# Momentum distribution from open and displaced paths

**Problem.** For one tagged nucleus in a system at thermal equilibrium:

1. Relate the momentum distribution and $\langle p^2\rangle$ to the off-diagonal density matrix.
2. Express that quantity as the end-to-end distribution of an open path.
3. Turn it into an average over closed paths.
4. Obtain $\langle p^2\rangle$ from closed paths.
5. Evaluate the average and its statistical error for a harmonic site.
6. Apply the results to an Einstein model of lithium metal.

## Premises and conventions

- The nuclei are distinguishable and non-relativistic, with Hamiltonian $\hat H=\hat K+V(\mathbf r,R)$, where $\hat K$ is the sum of their kinetic energies. The tagged nucleus has mass $m$, position $\mathbf r$ and momentum operator $\hat{\mathbf p}$. The symbol $R$ collects the positions of all other nuclei. Coordinates range over all space.
- The potential $V$ is real, smooth and bounded below, and the configuration integral of $e^{-\beta V}$ is finite for every $\beta>0$. The integrals below are taken to converge well enough to be differentiated twice under the integral sign.
- The ensemble is canonical, with $\beta=1/k_BT$, $Z=\operatorname{Tr}e^{-\beta\hat H}$ and $\langle\hat A\rangle=Z^{-1}\operatorname{Tr}(\hat A e^{-\beta\hat H})$.
- A path has $P$ links. We write $\beta_P=\beta/P$ and define the length $\lambda$ by $\lambda^2=\beta\hbar^2/m$.
- The momentum distribution $n(\mathbf p)$ has unit integral. Its Fourier partner is written $\tilde n(\mathbf x)$.

## 1. The Fourier relation

By definition $n(\mathbf p)=\langle\delta(\mathbf p-\hat{\mathbf p})\rangle$. The components of $\hat{\mathbf p}$ commute, so the Fourier representation of the delta function applies:

$$
n(\mathbf p)=\frac{1}{(2\pi\hbar)^3}\int d^3x\;e^{-i\mathbf p\cdot\mathbf x/\hbar}\,\tilde n(\mathbf x),
\qquad
\tilde n(\mathbf x)=\left\langle e^{i\hat{\mathbf p}\cdot\mathbf x/\hbar}\right\rangle .
\tag{1}
$$

The operator in the last average translates the tagged nucleus: $\langle\mathbf r,R|e^{i\hat{\mathbf p}\cdot\mathbf x/\hbar}=\langle\mathbf r+\mathbf x,R|$. Taking the trace in the position basis therefore gives

$$
\tilde n(\mathbf x)=\frac1Z\int d^3r\,dR\;\langle\mathbf r+\mathbf x,R|e^{-\beta\hat H}|\mathbf r,R\rangle .
\tag{2}
$$

The matrix element is off-diagonal in the tagged nucleus and diagonal in all the others. At $\mathbf x=0$ the integral is $Z$, so $\tilde n(0)=1$.

The inverse of (1) is $\tilde n(\mathbf x)=\int d^3p\,e^{i\mathbf p\cdot\mathbf x/\hbar}n(\mathbf p)$. Hence $\tilde n(0)=1$ is the normalisation of $n(\mathbf p)$. The Laplacian with respect to $\mathbf x$ brings down the factor $-p^2/\hbar^2$, and setting $\mathbf x=0$ gives

$$
\boxed{\langle p^2\rangle=-\hbar^2\,\nabla^2\tilde n(0).}
\tag{3}
$$

## 2. The open path

Under the premises on $V$, the Trotter product formula holds in its symmetric form:

$$
e^{-\beta\hat H}=\lim_{P\to\infty}\left(e^{-\beta_PV/2}\,e^{-\beta_P\hat K}\,e^{-\beta_PV/2}\right)^P .
$$

The kinetic factor is a product over nuclei. For the tagged nucleus, inserting momentum eigenstates leaves a Gaussian integral:

$$
\int\frac{d^3p}{(2\pi\hbar)^3}\,e^{i\mathbf p\cdot(\mathbf r-\mathbf r')/\hbar-\beta_Pp^2/2m}
=\left(\frac{P}{2\pi\lambda^2}\right)^{3/2}\exp\left(-\frac{P\,|\mathbf r-\mathbf r'|^2}{2\lambda^2}\right).
$$

Each other nucleus contributes the same expression with its own mass.

Insert complete sets of position states between the $P$ factors in (2), and label the resulting beads $(\mathbf r_j,R_j)$ from the bra, $j=0$, to the ket, $j=P$. The boundary conditions are

$$
\mathbf r_0=\mathbf r_P+\mathbf x,\qquad R_0=R_P .
$$

The path of the tagged nucleus is thus open, and the other paths are closed. An interior bead receives half a potential term from each of its two links, while an end bead belongs to one link. The potential therefore carries the weights

$$
w_0=w_P=\tfrac12,\qquad w_j=1\quad(0<j<P).
$$

At finite $P$ the integral in (2) becomes

$$
Z_P(\mathbf x)=A\int\prod_{j=1}^{P}d^3r_j\,dR_j\;e^{-S},
$$

$$
S=\frac{P}{2\lambda^2}\sum_{j=0}^{P-1}|\mathbf r_{j+1}-\mathbf r_j|^2+S_R+\beta_P\sum_{j=0}^{P}w_jV(\mathbf r_j,R_j).
\tag{4}
$$

Here $S_R$ contains the spring terms of the other nuclei, and $A$ is the product of the Gaussian prefactors. Neither depends on $\mathbf x$. Since $Z_P(0)$ is the discretised partition function,

$$
\tilde n_P(\mathbf x)=\frac{Z_P(\mathbf x)}{Z_P(0)},\qquad \tilde n(\mathbf x)=\lim_{P\to\infty}\tilde n_P(\mathbf x).
\tag{5}
$$

Now let both ends move freely, so that $\mathbf r_0$ is sampled together with the other beads with weight $e^{-S}$. The end-to-end vector $\mathbf r_0-\mathbf r_P$ then has a probability density $f(\mathbf x)$ proportional to $Z_P(\mathbf x)$, and (5) reads $\tilde n_P(\mathbf x)=f(\mathbf x)/f(0)$. By (1), **the momentum distribution is the Fourier transform of the end-to-end distribution of the open path**, scaled to unity at the origin and taken in the limit $P\to\infty$.

## 3. The displaced path

For fixed $\mathbf x$ and any real constant $C$, change variables to

$$
\mathbf r_j=\mathbf q_j+y_j\mathbf x,\qquad y_j=C-\frac jP,\qquad j=0,\dots,P .
\tag{6}
$$

**The new path is closed.** Since $y_0-y_P=1$, we have $\mathbf r_0-\mathbf r_P=\mathbf q_0-\mathbf q_P+\mathbf x$. The boundary condition becomes $\mathbf q_0=\mathbf q_P$.

**The measure is unchanged.** Each integration variable is translated by a constant vector. The Jacobian is 1, and the domain remains all space.

**The springs separate.** Each link becomes $\mathbf r_{j+1}-\mathbf r_j=\mathbf q_{j+1}-\mathbf q_j-\mathbf x/P$. Squaring and summing over the $P$ links gives

$$
\sum_{j=0}^{P-1}|\mathbf r_{j+1}-\mathbf r_j|^2
=\sum_{j=0}^{P-1}|\mathbf q_{j+1}-\mathbf q_j|^2-\frac{2\mathbf x}{P}\cdot(\mathbf q_P-\mathbf q_0)+\frac{x^2}{P}.
$$

The cross term has telescoped because the increments of $y_j$ are all equal, and it vanishes because the path is closed. The last term, multiplied by $P/2\lambda^2$, adds $x^2/2\lambda^2$ to the action.

**The potential is split.** Add and subtract its value on the closed path, and define

$$
U(\mathbf x)=\beta_P\sum_{j=0}^{P}w_j\left[V(\mathbf q_j+y_j\mathbf x,R_j)-V(\mathbf q_j,R_j)\right].
\tag{7}
$$

Then $S=S_c+x^2/2\lambda^2+U(\mathbf x)$, where $S_c$ is the action (4) evaluated on the closed path $\mathbf q_j$. In $S_c$ the two half weights fall on the same bead and add to one.

Let $\langle\cdots\rangle_c$ denote the average over closed paths with weight $e^{-S_c}$. Its normalising integral is $Z_P(0)/A$, so (5) becomes

$$
\boxed{\tilde n_P(\mathbf x)=e^{-mx^2/2\beta\hbar^2}\left\langle\exp\left(-\beta_P\sum_{j=0}^{P}w_j\left[V(\mathbf q_j+y_j\mathbf x,R_j)-V(\mathbf q_j,R_j)\right]\right)\right\rangle_c .}
\tag{8}
$$

The bead $\mathbf q_0=\mathbf q_P$ enters twice with weight one half, displaced once by $C\mathbf x$ and once by $(C-1)\mathbf x$.

Equation (8) follows from (5) by a change of variables, so it holds at every $P$. Its value is independent of $C$, because (5) does not contain $C$. The sampling weight does not contain $\mathbf x$, so one set of closed paths serves for every displacement.

## 4. The second moment from closed paths

Write $\nabla V_j$ for the gradient with respect to the tagged nucleus at $(\mathbf q_j,R_j)$. From (7), $U(0)=0$ and

$$
\nabla U(0)=\beta_P\sum_{j=0}^{P}w_jy_j\nabla V_j\equiv\mathbf G,
\qquad
\nabla^2U(0)=\beta_P\sum_{j=0}^{P}w_jy_j^2\,\nabla^2V_j\equiv D .
$$

The Laplacian of $e^{-U}$ at the origin is therefore $|\mathbf G|^2-D$. The Gaussian prefactor in (8) has zero gradient there, so the product rule gives no cross term, and its Laplacian is $-3/\lambda^2$. Applying (3) to $\tilde n_P$ gives

$$
\langle p^2\rangle_P=\frac{3m}{\beta}+\hbar^2\left\langle D-|\mathbf G|^2\right\rangle_c .
\tag{9}
$$

The first term is the classical equipartition value. The second contains the curvatures and forces along the closed path.

## 5. A harmonic site

Take $V=\tfrac12m\omega^2r^2+V_R(R)$. The other nuclei then cancel from (8). Choose a Cartesian axis along $\mathbf x$ and let $q_j$ be the bead component on that axis; the two transverse components also cancel. Define

$$
u=\beta\hbar\omega,\qquad \varepsilon=u/P,\qquad 2\sinh(\theta/2)=\varepsilon .
$$

### The exponent is a Gaussian variable

With $\beta_Pm\omega^2=P\varepsilon^2/\lambda^2$, equation (7) becomes

$$
U=\frac{P\varepsilon^2}{\lambda^2}\left(x\sum_{j=0}^{P-1}c_jq_j+\frac{Pb\,x^2}{2}\right).
$$

Here $c_0=(y_0+y_P)/2=C-\tfrac12$, and $c_j=y_j$ for $0<j<P$. The sums of the first $P$ integers and of their squares give

$$
b\equiv\frac1P\sum_{j=0}^{P}w_jy_j^2=\frac1{12}+\frac1{6P^2}+\left(C-\tfrac12\right)^2 .
\tag{10}
$$

The closed-path weight is a Gaussian of zero mean,

$$
e^{-S_c}\propto\exp\left(-\frac{P}{2\lambda^2}\sum_{j=0}^{P-1}\left[(q_{j+1}-q_j)^2+\varepsilon^2q_j^2\right]\right).
$$

Being linear in the $q_j$ apart from a constant, $U$ is Gaussian too. If its mean is $\mu$ and its variance $\sigma^2$, completing the square gives

$$
\langle e^{-U}\rangle_c=e^{-\mu+\sigma^2/2},\qquad \mu=\frac{u^2b\,x^2}{2\lambda^2}.
\tag{11}
$$

### The variance

The sum in the closed-path weight is a circulant quadratic form. Its eigenvectors are $e^{2\pi ijk/P}/\sqrt P$ for $k=0,\dots,P-1$, and its eigenvalues are $t_k+\varepsilon^2$, with $t_k=4\sin^2(\pi k/P)$. Mode $k$ thus has variance $\lambda^2/[P(t_k+\varepsilon^2)]$, and

$$
\sigma^2=\frac{x^2}{\lambda^2}\,\varepsilon^4\sum_{k=0}^{P-1}\frac{|\hat c_k|^2}{t_k+\varepsilon^2},
\qquad
\hat c_k=\sum_{j=0}^{P-1}c_j\,e^{-2\pi ijk/P}.
$$

For $k=0$ we have $\hat c_0=P(C-\tfrac12)$, which contributes $u^2(C-\tfrac12)^2$ to $\lambda^2\sigma^2/x^2$.

For $k\ne0$ put $z=e^{-2\pi ik/P}$. The sums over $j=0,\dots,P-1$ are $\sum z^j=0$ and $\sum jz^j=P/(z-1)$. Since $c_0=y_0-\tfrac12$,

$$
\hat c_k=\frac1{1-z}-\frac12=-\frac i2\cot\frac{\pi k}{P}.
$$

Hence $|\hat c_k|^2=(1-t_k/4)/t_k$, and partial fractions give

$$
\frac{|\hat c_k|^2}{t_k+\varepsilon^2}=\frac1{\varepsilon^2}\left[\frac1{t_k}-\frac{1+\varepsilon^2/4}{t_k+\varepsilon^2}\right].
$$

To sum these terms, note that $t_k+\varepsilon^2=2\cosh\theta-2\cos(2\pi k/P)$. Factorising $e^{P\theta}-1$ over the $P$-th roots of unity shows that the product of these eigenvalues is $2\cosh P\theta-2$. The logarithmic derivative with respect to $\theta$ gives the first of

$$
\sum_{k=0}^{P-1}\frac1{t_k+\varepsilon^2}=\frac{P\coth(P\theta/2)}{2\sinh\theta},
\qquad
\sum_{k=1}^{P-1}\frac1{t_k}=\frac{P^2-1}{12}.
$$

The second follows by subtracting the $k=0$ term, $1/\varepsilon^2$, and letting $\varepsilon\to0$.

Using $\sinh\theta=\varepsilon\cosh(\theta/2)$ and $\cosh^2(\theta/2)=1+\varepsilon^2/4$, the modes with $k\neq0$ contribute

$$
\frac{\varepsilon^2(P^2-1)}{12}+1+\frac{\varepsilon^2}{4}-g_P=1+\frac{u^2}{12}+\frac{u^2}{6P^2}-g_P
$$

to $\lambda^2\sigma^2/x^2$, where

$$
g_P=\frac u2\sqrt{1+\frac{\varepsilon^2}{4}}\;\coth\frac{P\theta}{2}.
\tag{12}
$$

Adding the $k=0$ contribution and using (10),

$$
\sigma^2=\frac{x^2}{\lambda^2}\left(1+u^2b-g_P\right).
\tag{13}
$$

### The distributions

Insert (11) and (13) into (8). The terms in $b$ cancel, and with them all dependence on $C$. The Gaussian that remains is transformed by (1):

$$
\tilde n_P(\mathbf x)=\exp\left(-\frac{g_Px^2}{2\lambda^2}\right),
\qquad
n_P(\mathbf p)=\left(\frac{\beta}{2\pi mg_P}\right)^{3/2}\exp\left(-\frac{\beta p^2}{2mg_P}\right).
\tag{14}
$$

This is a Maxwell distribution at the temperature $g_PT$, and (3) gives $\langle p^2\rangle_P=3mg_P/\beta$. Equation (9) gives the same value, because $\hbar^2D=3mu^2b/\beta$ and $\hbar^2\langle|\mathbf G|^2\rangle_c=3m(1+u^2b-g_P)/\beta$.

For large $P$ at fixed $u$, expand $P\theta=u(1-\varepsilon^2/24+\dots)$ and $\sqrt{1+\varepsilon^2/4}=1+\varepsilon^2/8+\dots$ in (12):

$$
g_P=g\left[1+\frac{u^2}{24P^2}\left(3+\frac{u}{\sinh u}\right)+O(P^{-4})\right],
\qquad g=\frac u2\coth\frac u2 .
\tag{15}
$$

The mean kinetic energy in the limit is $\tfrac32gk_BT=\tfrac34\hbar\omega\coth(u/2)$.

### The statistical error

For Gaussian $U$, $\langle e^{-2U}\rangle_c=e^{-2\mu+2\sigma^2}$. Dividing by the square of (11) shows that one sample of $e^{-U}$ has relative variance $e^{\sigma^2}-1$. A relative standard error $\delta$ in $\tilde n_P(\mathbf x)$ therefore requires

$$
N_s=\frac{e^{\sigma^2}-1}{\delta^2}
\tag{16}
$$

independent closed paths. By (10) and (13), $\sigma^2$ depends on $C$ through the term $u^2(C-\tfrac12)^2x^2/\lambda^2$. For the harmonic site, the error is thus smallest at $C=\tfrac12$, where the two ends move by equal and opposite amounts.

## 6. Numerical illustration: an Einstein model of lithium metal

Take a lithium-7 atom of mass 7.016 amu at 100 K. Model its site in the metal as an isotropic harmonic well with an assumed quantum $\hbar\omega$ of 25 meV. The results below belong to this model.

The parameters are $u=$ 2.90 and $\lambda=$ 0.263 Å. With $P=$ 16 links, (12) gives $g_P=$ 1.627. The limit (15) is $g=$ 1.619, so the discretisation raises $\langle p^2\rangle$ by 0.45 %.

At a displacement $x$ of 0.3 Å, the Gaussian prefactor in (8) is 0.522. Equations (10), (11), (13) and (16), with a target $\delta=$ 0.01, give the following values.

| Quantity | $C=\tfrac12$ | $C=1$ |
|---|---|---|
| $b$ | 0.0840 | 0.334 |
| $\mu$ | 0.460 | 1.83 |
| $\sigma^2$ | 0.104 | 2.84 |
| $\langle e^{-U}\rangle_c$ | 0.665 | 0.665 |
| $\tilde n_P(\mathbf x)$ | 0.347 | 0.347 |
| $N_s$ | 1100 | 1.6 × 10⁵ |

Both choices give the same $\tilde n_P(\mathbf x)$, but holding one end fixed ($C=1$) requires 150 times as many independent paths as the symmetric displacement.

How much does the choice of $C$ matter at other displacements? The figure shows $N_s$ from (16) against $C$ for four values of $x$, with $u=$ 2.90, $P=$ 16 and $\delta=$ 0.01 held fixed. Every curve is symmetric about its minimum at $C=\tfrac12$, and the cost of holding one end fixed ($C=0$ or $C=1$) relative to that minimum grows rapidly with $x$.

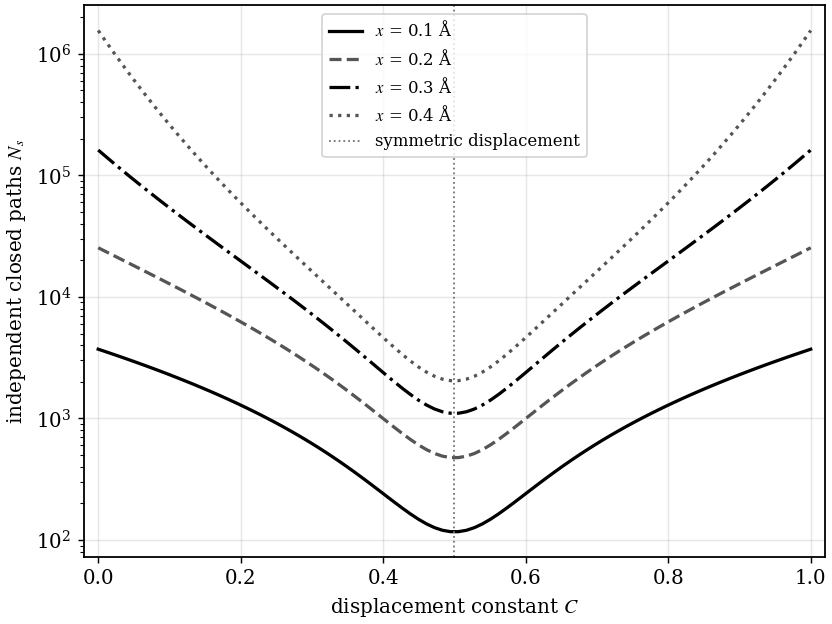

In the limit $P\to\infty$, the end-to-end distribution has a standard deviation $\lambda/\sqrt g$ of 0.207 Å per component. The distribution of $\mathbf p/\hbar$ has a standard deviation $\sqrt g/\lambda$ of 4.84 Å⁻¹ per component, and is that of a Maxwell gas at 162 K. The mean kinetic energy of the model's lithium nucleus is **20.9 meV**, compared with the classical value $\tfrac32k_BT$ of 12.9 meV.